# Bruggeman conductivity of a metal-filled adhesive: limits and scaling

## Model

**Premises.** Spherical grains of two isotropic ohmic phases, randomly mixed. Metal: conductivity $s_1>0$, volume fraction $f$. Resin: $s_2>0$, fraction $1-f$. Direct current, no contact resistance, specimen much larger than a grain. Bruggeman closure: each grain sits in a uniform medium of the effective conductivity $s$, and the grain fields average to the applied field $E_0$.

**Field in a grain** of radius $a$ and conductivity $s_i$. The potential is $-E_i\rho\cos\theta$ inside and $-E_0\rho\cos\theta+p\cos\theta/\rho^2$ outside. Continuity of potential and of normal current at $\rho=a$:

$$E_i=E_0-\frac{p}{a^3},\qquad s_iE_i=s\left(E_0+\frac{2p}{a^3}\right)\;\Rightarrow\;E_i=\frac{3s}{s_i+2s}E_0 .$$

**Averaging.** Since $1-E_i/E_0=(s_i-s)/(s_i+2s)$, the closure reads

$$f\,\frac{s_1-s}{s_1+2s}+(1-f)\,\frac{s_2-s}{s_2+2s}=0 .$$

Clearing denominators gives $2s^2-bs-s_1s_2=0$ with $b=(3f-1)s_1+(2-3f)s_2$. The product of the roots is negative, so one root is positive:

$$s=\frac{b+\sqrt{b^2+8s_1s_2}}{4}.$$

## Dimensional analysis

- The inputs are $s_1,s_2,f,a$. No second length exists to pair with $a$, so grain size drops out.
- Two dimensionless parameters remain, $f$ and $r=s_2/s_1$. With $y=s/s_1$:

$$2y^2-By-r=0,\qquad B=(3f-1)+(2-3f)r .$$

- Exchanging the phases leaves the closure unchanged: $y(f,r)=r\,y(1-f,1/r)$. Results for small $r$ therefore give those for large $r$.

## Small and large $f$, fixed $r$

Differentiate the quadratic: $(4y-B)\,\partial y/\partial f=3(1-r)y$.

- $f\to0$: $y=r$ and $4y-B=1+2r$, so
$$s\simeq s_2\left[1+3f\,\frac{s_1-s_2}{s_1+2s_2}\right].$$
- $f\to1$: $y=1$ and $4y-B=2+r$, so
$$s\simeq s_1\left[1-3(1-f)\,\frac{s_1-s_2}{2s_1+s_2}\right].$$

## Small $r$, fixed $f$

Let $d=3f-1$, so $B=d+(1-d)r$. Insert a power series in $r$ (in $\sqrt r$ at threshold) and match orders.

- **Above threshold**, $d>0$:
$$s\simeq \frac{d}{2}\,s_1+\left[\frac1d+\frac{1-d}{2}\right]s_2 .$$
- **Below threshold**, $d=-w<0$:
$$s\simeq\frac{s_2}{w}-\frac{9f(1-f)}{w^3}\,\frac{s_2^2}{s_1}.$$
- **At threshold**, $d=0$, $B=r$:
$$s\simeq\sqrt{\frac{s_1s_2}{2}}+\frac{s_2}{4}.$$

For an insulating matrix, $s_2\to0$, this leaves $s=s_1(3f-1)/2$ above $f=1/3$ and zero at or below it.

## Large $r$ and $r$ near 1

- $r\to\infty$: phase exchange moves the threshold to $f=2/3$. With $g=2-3f>0$,
$$s\simeq \frac g2\,s_2+\left[\frac1g+\frac{1-g}{2}\right]s_1 .$$
For $f>2/3$ the leading term is $s_1/(3f-2)$; at $f=2/3$ it is $\sqrt{s_1s_2/2}$.
- $r=1+\delta$ with small $\delta$: matching orders gives
$$y\simeq1+(1-f)\delta-\tfrac13f(1-f)\delta^2 .$$
The first correction is the volume average; the second lowers $s$ for either sign of $\delta$ when $0<f<1$.

## Crossover at the threshold

The small-$r$ corrections diverge as $d\to0$, so the fixed-$d$ expansions are not uniform in $d$ near the threshold. Keep $x=d/\sqrt{8r}$ fixed as $r\to0$. Then $B\to d$ to leading order, and

$$s\simeq\sqrt{\frac{s_1s_2}{2}}\,\left(x+\sqrt{x^2+1}\right).$$

Large positive $x$ returns $s_1d/2$; large negative $x$ returns $s_2/w$. Both leading laws meet the threshold value $\sqrt{s_1s_2/2}$ at $|d|=\sqrt{2r}$:

- at fixed $r$, the crossovers lie at $f=1/3\pm\sqrt{2r}/3$;
- at fixed $f$ near $1/3$, the crossover lies at $r_*=d^2/2$.

The crossover at fixed $f$ appears in the full root $y=s/s_1$, plotted against $r$ for $f=$ 0.30, $1/3$ and 0.40, with $r_*$ marked for the first and last. Well below $r_*$ the curve above threshold is flat and the one below threshold falls in proportion to $r$, while the threshold curve between them falls as $\sqrt r$. Towards larger $r$ the three curves draw together.

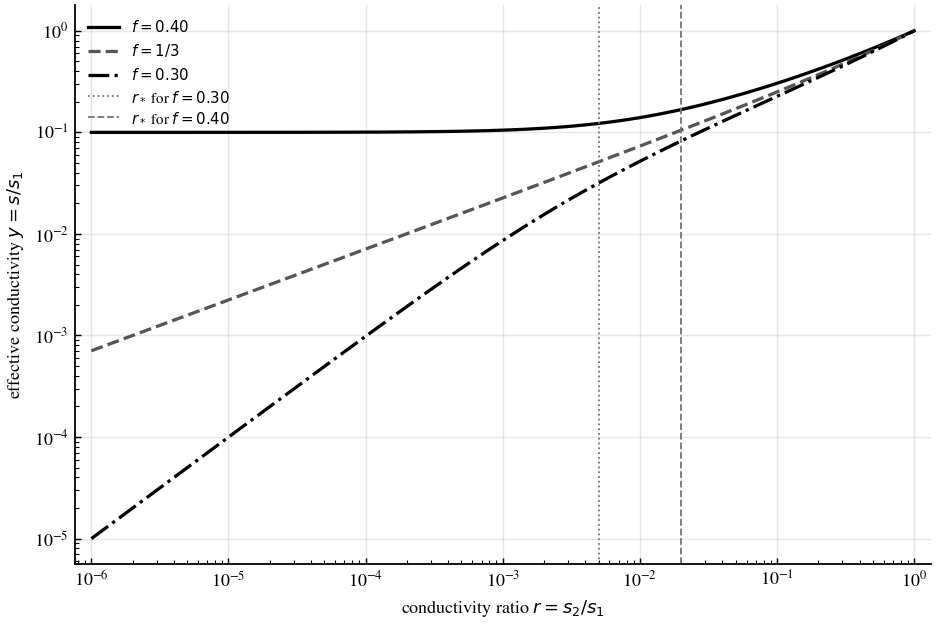

## Numbers for a model adhesive

Metal spheres in resin, $f=$ 0.40. Assumed conductivities: $s_1=$ 5 × 10⁷ S/m and $s_2=$ 10⁻¹² S/m. The results belong to this model.

| $f$ | Regime | $s$ in S/m |
|---|---|---|
| 0.30 | below threshold | 1.00 × 10⁻¹¹ |
| 1/3 | threshold | 0.00500 |
| 0.40 | above threshold | 5.00 × 10⁶ |

- Contrast: $r=$ 2.00 × 10⁻²⁰. Crossover half-width in $f$: $\sqrt{2r}/3=$ 6.67 × 10⁻¹¹.
- At $f=$ 0.40, $r_*=$ 0.0200, which is larger than $r$: the adhesive lies on the metallic side.
- There the resin correction, relative to the leading term, is 1.08 × 10⁻¹⁸.
- Loading sensitivity in the insulating limit: $\Delta s/s=3\Delta f/(3f-1)$. Raising $f$ by 0.01 from 0.40 raises $s$ by 15 %.